# Burn-in at Weibull slope 1: what changes when cells differ

## The criterion and its premises

A magnetic memory cell counts as failed here when its tunnel barrier breaks down. Time means accumulated time under write bias, expressed at the use voltage. The burn-in criterion rests on four premises.

1. **Weibull law.** A cell survives to time $t$ with probability $e^{-H(t)}$, where $H(t)=(t/\eta)^\beta$ is the cumulative hazard, $\beta>0$ is the slope and $\eta$ is the lifetime scale.
2. **One clock.** A stress time $t_s$ at raised voltage ages a cell as much as a time $t_b=At_s$ at the use voltage. The acceleration factor $A$ and the slope $\beta$ are the same for all cells.
3. **Complete screening.** Each cell that fails during burn-in is detected and removed. The survivors enter use at age $t_b$.
4. **One scale.** All cells have the same $\eta$.

Let $F(t_b)$ be the probability that a survivor of burn-in fails during a further use time $t$. The probability of surviving that time is the survival probability at $t+t_b$ divided by that at $t_b$. With the abbreviations $H_b=H(t_b)$ and $\Delta H=H(t+t_b)-H_b$,

$$F(t_b)=1-e^{-\Delta H}=1-\exp\left[-\frac{(t+t_b)^\beta-t_b^\beta}{\eta^\beta}\right].\tag{1}$$

This probability rises with $\Delta H$, and

$$\frac{\partial\,\Delta H}{\partial t_b}=\frac{\beta}{\eta^\beta}\left[(t+t_b)^{\beta-1}-t_b^{\beta-1}\right].\tag{2}$$

For positive $t$ and $t_b$ the bracket has the sign of $\beta-1$. Under the four premises, burn-in therefore lowers the failure probability if and only if $\beta<1$.

Our setting is the borderline case. Fatal defects appear at random at a constant rate $1/\eta$, so that $\beta=1$ and $\Delta H=t/\eta$. Equation (1) then contains no $t_b$, and burn-in changes nothing. We now drop premise 4 and keep the other three. Since the original benefit is zero, whatever benefit appears is due to the correction.

## Where the single scale enters

Give cell $i$ its own scale $\eta_i$, fixed in time, and write $\langle\cdots\rangle$ for the average over the population before burn-in. Define the population scale $\eta$ and the relative weakness $x$ of a cell by

$$\eta^{-\beta}=\langle\eta_i^{-\beta}\rangle,\qquad x=\left(\frac{\eta}{\eta_i}\right)^\beta .$$

A cell then has the cumulative hazard $xH(t)$, and $\langle x\rangle=1$. At $\beta=1$, the quantity $1/\eta$ is the mean failure rate and $x$ is the rate of a cell in units of that mean. We take the moments of $x$ to be finite up to the fourth and write

$$v=\langle(x-1)^2\rangle,\qquad \kappa=\langle(x-1)^3\rangle$$

for the variance and the third central moment. Premise 4 is the case $v=0$.

Equation (1) still holds for each cell with its own $\eta_i$. For a cell picked at random from the survivors, however, the survival probabilities must be averaged before they are divided:

$$F(t_b)=1-\frac{\langle e^{-x(H_b+\Delta H)}\rangle}{\langle e^{-xH_b}\rangle}=\frac{\left\langle e^{-xH_b}\left(1-e^{-x\Delta H}\right)\right\rangle}{\langle e^{-xH_b}\rangle}.\tag{3}$$

This division is the step at which premise 4 was used. If all cells have $x=1$, the factor $e^{-xH_b}$ cancels and Eq. (1) returns. If they differ, the factor remains as a weight that falls with $x$, so weak cells are rarer among the survivors than in the starting population. Burn-in thus acts in two ways: it ages each cell, as Eq. (2) describes, and it selects among cells.

## The first correction

Expand Eq. (3) for small cumulative hazard, using $\langle x\rangle=1$ and $\langle x^2\rangle=1+v$. The numerator is

$$\Delta H\left[1-(1+v)\left(H_b+\tfrac12\Delta H\right)+\dots\right]$$

and the denominator is $1-H_b+\dots$. Their ratio is

$$F(t_b)=\Delta H\left[1-\tfrac12\Delta H-v\left(H_b+\tfrac12\Delta H\right)+\dots\right],\tag{4}$$

where the omitted terms in the bracket are of second order in $H_b$ and $\Delta H$. The first two terms are the expansion of Eq. (1). The term proportional to $v$ is the first correction. Its part $v\,\Delta H/2$ describes selection during use and is present without burn-in. Its part $vH_b$ describes selection during burn-in.

At $\beta=1$, introduce the reduced times and the gain

$$u=\frac{t}{\eta},\qquad b=\frac{t_b}{\eta},\qquad G=1-\frac{F(t_b)}{F(0)}.$$

The gain $G$ is the fraction of use failures that burn-in avoids. Now $\Delta H=u$ and $H_b=b$, so the terms in $\Delta H$ drop out of the ratio at first order, leaving

$$G\simeq v\,b.\tag{5}$$

The fallout, meaning the fraction of cells that fail during burn-in, is $Y=1-\langle e^{-xb}\rangle\simeq b$. Equation (5) therefore says that **the gain equals the fallout times the relative variance of the failure rate**, to first order. No individual cell has become more reliable, since each keeps its constant rate. The gain comes from the changed composition of the population.

## Sign, upper bound and next term at slope 1

To see how far Eq. (5) can be trusted, write $\varphi_y(x)=1-e^{-xy}$ for the probability that a cell of weakness $x$ fails within a reduced time $y$. Then $F(0)=\langle\varphi_u\rangle$ and $Y=\langle\varphi_b\rangle$, and Eq. (3) becomes $F(t_b)=\langle\varphi_u(1-\varphi_b)\rangle/(1-Y)$. Subtracting this from $F(0)$ gives, without any expansion,

$$G=\frac{C}{(1-Y)\,F(0)},\qquad C=\langle\varphi_u\varphi_b\rangle-\langle\varphi_u\rangle\langle\varphi_b\rangle .\tag{6}$$

The gain is set by the covariance $C$ between a cell's probability of failing in burn-in and its probability of failing in use.

**Sign.** For two cells drawn independently, with weaknesses $x$ and $x'$, the covariance can be written as

$$C=\tfrac12\left\langle\left[\varphi_u(x)-\varphi_u(x')\right]\left[\varphi_b(x)-\varphi_b(x')\right]\right\rangle .$$

Both functions increase with $x$, so the two brackets have the same sign. Hence $G>0$ for any population with $v>0$. At slope 1, any spread of rates makes burn-in lower the failure probability of the population.

**Upper bound.** The derivative of $\varphi_y$ with respect to $x$ is at most $y$. The product of the brackets is therefore at most $ub\,(x-x')^2$, and since $\langle(x-x')^2\rangle=2v$, we have $C\le vub$. The inequalities $e^{-y}\ge1-y$ and $1-e^{-y}\ge y-y^2/2$, valid for $y\ge0$, give $1-Y\ge1-b$ and $F(0)\ge u-(1+v)u^2/2$. For $b<1$ and $(1+v)u<2$, it follows that

$$0<G\le\frac{v\,b}{(1-b)\left[1-\tfrac12(1+v)u\right]}.\tag{7}$$

This bound depends on the distribution through its variance alone.

**Next term.** Insert $\varphi_y=xy-x^2y^2/2+\dots$ into the covariance and use $\langle x^3\rangle-\langle x^2\rangle=\kappa+2v$:

$$C=ub\left[v-\tfrac12(\kappa+2v)(u+b)+\dots\right].$$

Dividing by $1-Y=1-b+\dots$ and by $F(0)=u\left[1-(1+v)u/2+\dots\right]$ gives

$$G=v\,b-\tfrac12\,b\left[\kappa\,(u+b)+v(1-v)\,u\right]+\dots,\tag{8}$$

with a remainder of third order in the reduced times. The second term, taken relative to the first, has the magnitude

$$\delta=\frac{\left|\kappa\,(u+b)+v(1-v)\,u\right|}{2v}.$$

Using Eq. (5) as an estimate thus requires $\delta\ll1$ as well as small $u$ and $b$.

## The break-even slope moves above 1

Because selection gives a positive gain at $\beta=1$, it can offset a small amount of wear-out. Put $\beta=1+\varepsilon$, holding $\eta$ and the distribution of $x$ fixed, and let $r=t_b/t$. Ageing multiplies the hazard accumulated in use by

$$\frac{\Delta H}{H(t)}=(1+r)^\beta-r^\beta=1+\varepsilon\,g(r)+\dots,$$

$$g(r)=(1+r)\ln(1+r)-r\ln r .$$

The function $g$ is positive, since it equals $\ln(1+r)+r\ln(1+1/r)$. Keeping terms of first order in $\varepsilon$, $u$ and $b$ and dropping their products, Eq. (4) gives

$$\frac{F(t_b)}{F(0)}\simeq1+\varepsilon\,g(r)-v\,b .$$

Near slope 1, burn-in therefore helps the population when $\beta<\beta_c$, where

$$\beta_c\simeq1+\frac{v\,b}{g(r)}.\tag{9}$$

For $v=0$ this is the original criterion. For $v>0$ the threshold depends on the spread and on the burn-in and use times.

## Size of the correction for a spread in barrier thickness

Consider a model array with $\beta=1$, an assumed scale $\eta$ = 10⁷ s and an assumed acceleration factor $A$ = 10⁴. Each cell is to withstand 10¹⁰ write pulses of 10 ns, so that $t$ = 100 s. Burn-in applies 10⁷ pulses of the same width at the raised voltage, which is equivalent to $t_b$ = 1000 s. The reduced times are $u$ = 1.00 × 10⁻⁵ and $b$ = 1.00 × 10⁻⁴.

Let the barrier thickness deviate from its mean by $\sigma z$, where $z$ is a standard normal variable and $\sigma$ has the assumed value 0.03 nm. Let the failure rate fall by a factor $e$ for each added thickness $\ell$, assumed to be 0.03 nm at both voltages, in keeping with premise 2. The results below belong to this model.

With $s=\sigma/\ell$, the normalised rate is lognormal:

$$x=e^{-sz-s^2/2},\qquad\langle x^n\rangle=e^{n(n-1)s^2/2}.$$

It follows that $v=e^{s^2}-1$ and $\kappa=v^2(v+3)$. For the assumed values, $v$ = 1.72 and $\kappa$ = 13.9.

The first correction, Eq. (5), gives a gain of **1.7183 × 10⁻⁴**, where Eq. (1) gave zero. The relative size of the next term is $\delta$ = 4.42 × 10⁻⁴. Evaluating the averages in Eq. (6) by numerical integration over $z$ gives 1.7175 × 10⁻⁴, and the upper bound of Eq. (7) is 1.7185 × 10⁻⁴.

To express this as a count, take $M$ = 10⁸ cells entering use. Without burn-in, the expected number of failures is $MF(0)$ = 1000. Burn-in lowers this expectation by $MF(0)G$ = 0.172, which is less than one cell. To obtain $M$ survivors, it rejects on average $MY/(1-Y)$ = 1.00 × 10⁴ cells. By Eq. (6), the number rejected per failure avoided is

$$\frac{Y}{C}\simeq\frac{1}{v\,u},$$

which is 5.82 × 10⁴ here. To leading order this cost does not depend on the length of the burn-in.

For the break-even slope, $r$ = 10 and $g(r)$ = 3.35, so Eq. (9) gives $\beta_c-1$ = 5.13 × 10⁻⁵. Numerical evaluation of Eq. (3) places the break-even shift within 1 percent of this value. A slope that exceeds 1 by this amount is enough to cancel the benefit of selection in the model.

The table extends the burn-in at fixed $u$.

| Reduced burn-in $b$ | Fallout $Y$ | Gain, Eq. (5) | Gain, Eq. (8) | Gain, Eq. (6) |
|---|---|---|---|---|
| 1.00 × 10⁻⁴ | 1.00 × 10⁻⁴ | 1.718 × 10⁻⁴ | 1.718 × 10⁻⁴ | 1.718 × 10⁻⁴ |
| 0.00100 | 9.99 × 10⁻⁴ | 0.001718 | 0.001711 | 0.001711 |
| 0.0100 | 0.00987 | 0.01718 | 0.01649 | 0.01653 |
| 0.100 | 0.0888 | 0.1718 | 0.1022 | 0.1285 |

The first correction overestimates the gain in each row, by a factor that grows with $b$. In the last row, avoiding 12.9 percent of the use failures costs 8.88 percent of the cells.

## What spread would make the correction large

Equation (7) can be solved for the variance needed to reach a target gain. At the original $u$ and $b$, a gain of 10 percent requires $v$ to be at least 995, whatever the shape of the distribution.

A rare group of very weak cells can supply such a variance. Assume that a fraction $w$ = 10⁻⁴ of the cells fails at a rate higher than the rest by an assumed factor $\rho$ = 10⁴. Both groups have slope 1, and the mean rate $1/\eta$ is the same as before. The normal and the weak cells then have

$$x_n=\frac{1}{1-w+w\rho},\qquad x_w=\rho\,x_n,$$

and the variance is $v=w(1-w)(x_w-x_n)^2$, which equals 2500. The covariance in Eq. (6) reduces to

$$C=w(1-w)\left[\varphi_u(x_w)-\varphi_u(x_n)\right]\left[\varphi_b(x_w)-\varphi_b(x_n)\right].$$

Equation (5) estimates a gain of 25.0 percent. The next term now has the relative size $\delta$ = 0.262, so we use Eq. (6), which gives 19.4 percent at a fallout of 8.93 × 10⁻⁵.

The two model populations share the same cell slope, the same mean failure rate and the same burn-in, and Eq. (1) assigns zero gain to both. Their gains from Eq. (6) differ by a factor of 1130. At slope 1, under premises 1 to 3, the benefit of a given burn-in for a given use time is decided by the distribution of failure rates among the cells.

How much more does a longer burn-in gain in each population? The plot shows $G$ from Eq. (6) and its estimate $vb$ from Eq. (5) against $b$ at fixed $u$ = 1.00 × 10⁻⁵, for the thickness spread ($v$ = 1.72) and for the rare weak group ($v$ = 2500). With the thickness spread the gain stays close to $vb$ up to about $b$ = 0.01, whereas with the weak group it bends away near $b=1/x_w$ = 2.0 × 10⁻⁴ and levels off at 49 percent once the weak cells have been removed.

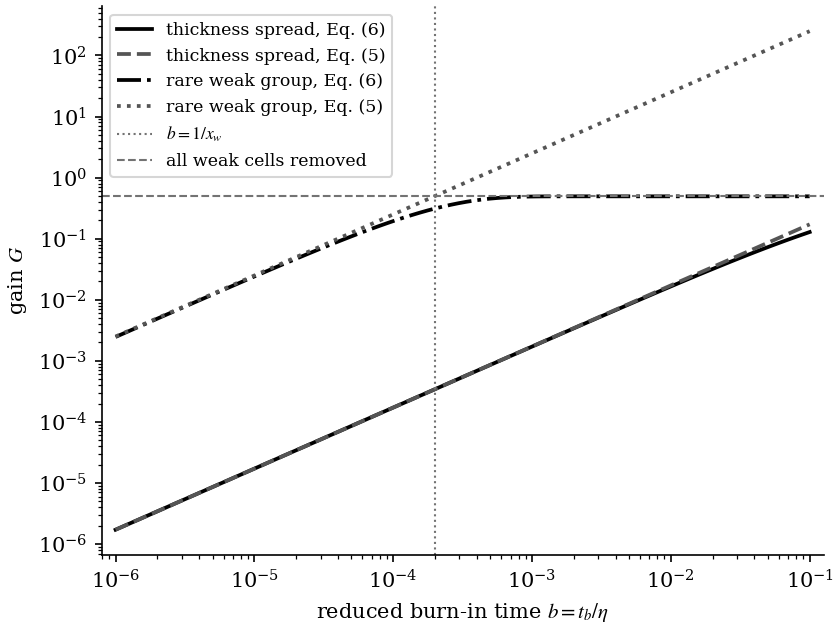

